Dear colleague,

When a fixed current heats your bond wire, the hotter metal has a higher resistance and so produces more heat. Conduction to the ends and loss to the air oppose this feedback. The current density at which they lose follows from one linear equation.

PREMISES AND SIGNS

The wire occupies 0 ≤ x ≤ L and has constant cross-section A and perimeter P. Its temperature is uniform over each cross-section. I write θ(x,t) for the rise above T₀, the common temperature of both ends and of the air, so θ = 0 at x = 0 and x = L.

The thermal conductivity k and the heat capacity per volume C are constant. The side loss per area is ηθ, with constant η > 0. The resistivity is r₀(1 + aθ), with r₀ > 0 and a > 0. The source imposes a uniform current density j, whatever voltage this takes.

One further premise matters: an admissible state has positive resistivity everywhere, so that 1 + aθ > 0. Without it, the linear equation also has formal steady solutions above the threshold, as shown below.

HEAT BALANCE

A slice of length dx gains kA(∂²θ/∂x²)dx by conduction, loses ηPθ dx through its side and gains j²r₀(1 + aθ)A dx as Joule heat. Dividing by A dx gives

C ∂θ/∂t = k ∂²θ/∂x² − (ηP/A)θ + j²r₀(1 + aθ).

Define the healing length h, the feedback strength β and their balance μ by

h² = kA/(ηP),  β = a r₀ j²/k,  μ = β − 1/h².

With primes for derivatives in x, a steady state obeys

θ″ + μθ = −β/a,  θ(0) = θ(L) = 0.  (1)

The claim is that an admissible steady state exists if and only if μ < (π/L)².

BELOW THE THRESHOLD A STEADY STATE EXISTS

There are three cases, and each formula satisfies (1) by substitution.

For 0 < μ < (π/L)², put q = √μ. Then

θ = (β/(aμ)) [cos(q(x − L/2))/cos(qL/2) − 1].  (2)

Here 0 < qL/2 < π/2. The cosine in the numerator is therefore at least as large as the positive cosine in the denominator, and θ ≥ 0.

For μ = 0, θ = βx(L − x)/(2a) ≥ 0.

For μ < 0, put p = √(−μ). Then

θ = (β/(ap²)) [1 − cosh(p(x − L/2))/cosh(pL/2)] ≥ 0,

because the hyperbolic cosine in the numerator does not exceed the one in the denominator.

In every case 1 + aθ ≥ 1, so the state is admissible. In (2) the hottest point is the middle. As μ rises to (π/L)², cos(qL/2) falls to zero and the temperature there grows without bound.

AT AND ABOVE THE THRESHOLD NONE EXISTS

Let u = 1 + aθ, the resistivity in units of r₀. Multiplying (1) by a and inserting aθ = u − 1 gives

u″ + μu + 1/h² = 0,  u(0) = u(L) = 1.  (3)

Multiply by φ = sin(πx/L), which is positive inside the wire, and integrate from 0 to L. Two integrations by parts give

∫u″φ dx = [u′φ − uφ′] + ∫uφ″ dx,

where the bracket is its value at L minus its value at 0. Since φ vanishes at both ends, φ′(0) = π/L and φ′(L) = −π/L, the bracket equals 2π/L. Also φ″ = −(π/L)²φ and ∫φ dx = 2L/π. With M = ∫uφ dx, equation (3) becomes

[μ − (π/L)²] M + S = 0,  S = 2π/L + 2L/(πh²) > 0.  (4)

An admissible state has u > 0 and hence M > 0. Equation (4) then requires μ < (π/L)², which proves the claim.

Equation (4) also shows what happens to the formal solutions. At μ = (π/L)² it reads S = 0, a contradiction, so there is no solution at all. For larger μ, any solution has M < 0, so its resistivity is negative somewhere in the wire. The positivity premise excludes it.

Inserting the definition of μ gives the condition on the current density:

j² < j_c²,  j_c² = (k/(a r₀)) [(π/L)² + 1/h²].  (5)

WHY CROSSING IT MEANS RUNAWAY

Take first a current below the threshold. Let v be the difference between a time-dependent solution and the steady one. With D = k/C it obeys ∂v/∂t = D(v″ + μv) and vanishes at both ends. Multiplying by v, integrating over the wire and integrating by parts once gives

(1/2) d/dt ∫v² dx = D[−∫(v′)² dx + μ∫v² dx] ≤ −D[(π/L)² − μ] ∫v² dx.

The last step is Wirtinger's inequality, ∫(v′)² dx ≥ (π/L)²∫v² dx, for functions that vanish at both ends. The mean square difference therefore decays exponentially. The steady state is stable, and it is unique.

For any current, the same projection that led to (4), applied to the time-dependent equation, gives

dM/dt = gM + DS,  g = D[μ − (π/L)²].

Start at or above the threshold with positive resistivity, so that M(0) > 0. For g > 0 the solution is

M(t) = [M(0) + DS/g] exp(gt) − DS/g,

and for g = 0 it is M(t) = M(0) + DSt. Both grow without bound. Since M cannot exceed 2L/π times the largest value of u, the peak temperature of the model grows without bound too. This is the thermal runaway.

TWO LIMITS

If the side loss vanishes, 1/h² = 0 and (5) gives j_c L = π√(k/(a r₀)). Halving the length then doubles the critical current density.

If L tends to infinity at fixed h, then j_c² tends to k/(a r₀h²) = ηP/(a r₀A). The conductivity has cancelled, because the side loss alone now opposes the feedback. For a round wire of diameter d, P/A = 4/d, so this limit is 4η/(a r₀d).

A BOND WIRE IN AIR

For your gold bond wire I use a model metal wire, round, with length L = 5 mm and diameter d = 0.025 mm. Its constants are assumed: k = 300 W/(m K), r₀ = 25 nΩ m, a = 0.004 per K and η = 100 W/(m² K). The results therefore belong to this model and are not measured properties of gold.

The healing length is

h = √(kd/(4η)) = 4.33 mm.

Equation (5) then gives

j_c = 1.16 × 10⁵ A/cm²,

and the critical current is

I_c = j_cπd²/4 = 0.569 A.

Setting 1/h² = 0 while keeping the other constants gives 1.09 × 10⁵ A/cm². The loss to the air thus raises the threshold of this wire by 6.54 percent.

The critical current density j_c is plotted against the wire length L, with the diameter held at 0.025 mm and k, r₀, a and η at the values above. Short wires follow the limit without side loss, where j_c falls as 1/L, while long wires level off at the limit set by the air alone. The two limits cross at L = πh = 13.6 mm, where conduction to the ends and side loss contribute equally to j_c².

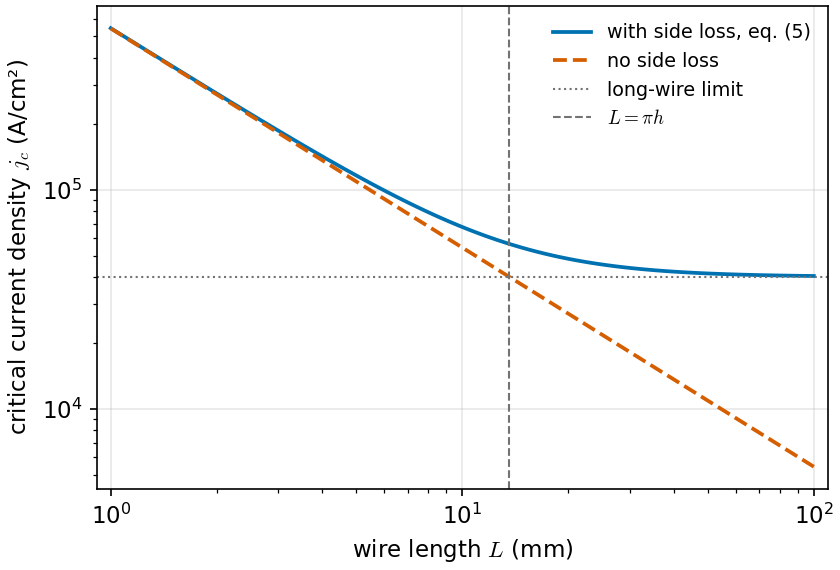

At half the critical current, μ is positive and (2) applies. At the middle of the wire it gives

θ(L/2) = (β/(aμ)) [1/cos(√μ L/2) − 1] = 103 K.

At this current the model wire settles to a finite temperature; at I_c or above, it has no admissible steady state to settle to.